# Worked problem: tilt spread of c-axis-aligned nuclei

## Problem

An amorphous In–Ga–Zn–O (IGZO) film is annealed at 600 °C. Model the nuclei as discs of fixed height $a$ and variable radius $r$ lying flat in the free surface, with the c axis tilted by an angle $t$ (in radians) from the film normal. The parameters are assumed, so the results describe this model:

- Height: $a$ = 1 nm.
- Edge energy per unit rim area: $g_e$ = 0.2 J/m².
- Free energy released per unit crystallised volume: $\Delta g$ = 3.0 × 10⁸ J/m³.
- Energy per area of the two disc faces together, minus that of the replaced surface: $\Delta\gamma+Kt^2/2$, with $\Delta\gamma$ = 0.1 J/m² and $K$ = 1 J/m².

Nuclei form at a rate per area and solid angle $j=j_0\exp(-\Delta G^*/kT)$, where $\Delta G^*$ is the barrier, $k$ is Boltzmann's constant and $j_0$ is independent of orientation. They keep their orientation afterwards.

1. Derive the tilt distribution.
2. Find its width and the fraction of nuclei within 5° of the normal. Repeat for a stronger driving, an assumed $\Delta g$ = 4.0 × 10⁸ J/m³, with everything else fixed.
3. Check the small-tilt expansion.

## Solution

**1. Distribution.** With $B=a\,\Delta g-\Delta\gamma$, the net driving energy per area is $b=B-Kt^2/2$, and a disc costs

$$\Delta G=2\pi r a g_e-\pi r^2 b .$$

For $b>0$, setting $d\Delta G/dr=0$ gives the maximum:

$$r^*=\frac{a g_e}{b},\qquad \Delta G^*=\frac{\pi a^2g_e^2}{b}.$$

Define the reduced barrier at zero tilt, $n=\pi a^2g_e^2/(BkT)$, and $u=Kt^2/(2B)$. Then

$$\frac{\Delta G^*}{kT}=\frac{n}{1-u}=n+nu+\frac{nu^2}{1-u}.$$

The term $nu$ confines nucleation to $u$ of order $1/n$, where the last term is also of order $1/n$. For $n\gg1$ we drop the last term, and the density of nuclei per solid angle is proportional to

$$j(t)=j(0)\,e^{-t^2/2\sigma^2},\qquad \boxed{\sigma^2=\frac{B}{nK}=\frac{kTB^2}{\pi a^2g_e^2K}}$$

With azimuth $\varphi$, the tilt components are $t_x=t\cos\varphi$ and $t_y=t\sin\varphi$. For $\sigma\ll1$, the solid angle $\sin t\,dt\,d\varphi$ becomes $dt_x\,dt_y$, so each component is Gaussian with variance $\sigma^2$. The tilt magnitude has the normalised density $(t/\sigma^2)e^{-t^2/2\sigma^2}$. Integration gives the root-mean-square (rms) tilt $\sqrt2\,\sigma$ and the fraction within $t_0$:

$$f=1-e^{-t_0^2/2\sigma^2}.$$

**2. Numbers.** At $T$ = 873.15 K, $kT$ = 1.21 × 10⁻²⁰ J. The first driving gives $B$ = 0.200 J/m², so the critical radius at zero tilt is

$r_0=ag_e/B$ = (1 nm)(0.2 J/m²)/(0.200 J/m²) = 1 nm.

In terms of this radius,

$\sigma^2=kT/(\pi r_0^2K)$ = (1.21 × 10⁻²⁰ J)/[(3.14 × 10⁻¹⁸ m²)(1 J/m²)] = 0.00384 rad².

| Quantity | First driving | Stronger driving |
|---|---|---|
| $B$ (J/m²) | 0.200 | 0.300 |
| $r_0$ (nm) | 1 | 0.667 |
| $n$ | 52.1 | 34.7 |
| $\sigma$ (degrees) | 3.55 | 5.32 |
| rms tilt (degrees) | 5.02 | 7.53 |
| $f$ within 5° | 0.629 | 0.357 |

At fixed $T$, $a$, $g_e$ and $K$, $\sigma\propto B$, so the stronger driving broadens the texture by a factor of 1.50. The critical disc is smaller, and tilting it adds less to the barrier: $\pi r_0^2Kt^2/2$ to order $t^2$.

**3. Check.** Average $t^2$ numerically with the unexpanded weight $e^{-n/(1-u)}\sin t$, from $t=0$ to $\sqrt{2B/K}$, where $b$ vanishes. The rms tilts are 4.84° and 7.14°. The Gaussian values exceed these by 3.7% and 5.5%, and the broadening factor becomes 1.47.

The stronger driving broadens the tilt distribution and moves its peak outwards, from 3.55° to 5.32° in the Gaussian approximation, leaving less area to the left of $t_0$ = 5°. The curves are the normalised densities of the tilt magnitude for $\Delta g$ = 3.0 × 10⁸ and 4.0 × 10⁸ J/m³ at 600 °C, with the other parameters fixed. For both drivings the Gaussian form $(t/\sigma^2)e^{-t^2/2\sigma^2}$ follows the unexpanded result closely but has a heavier tail, which is why it overestimates the rms tilt.

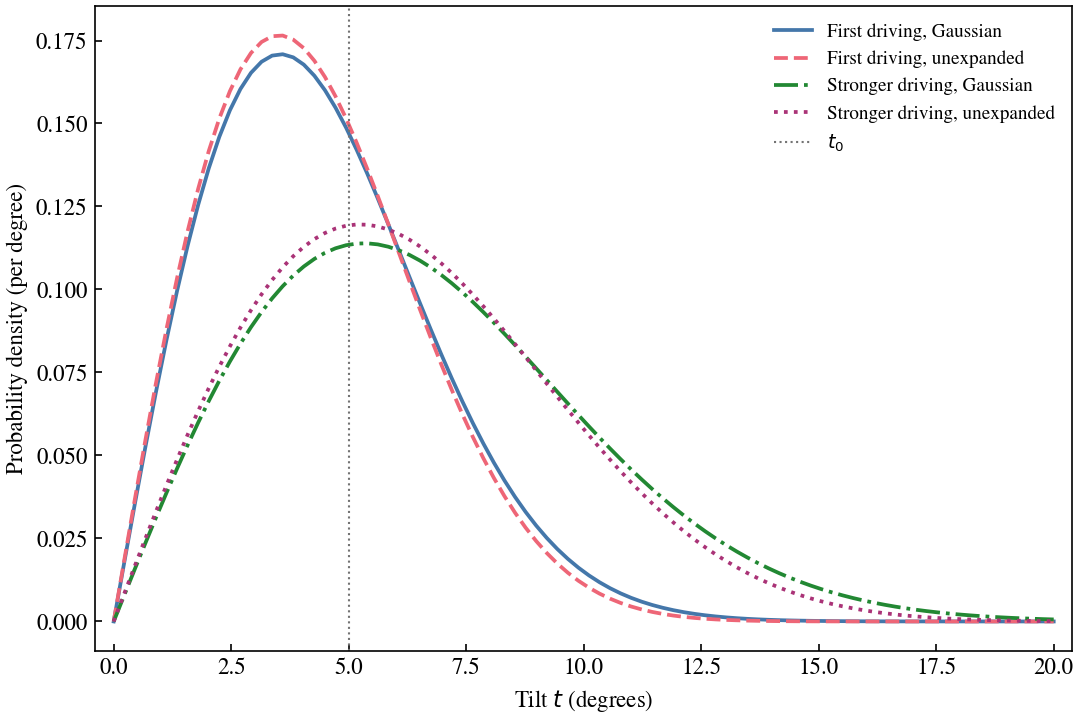

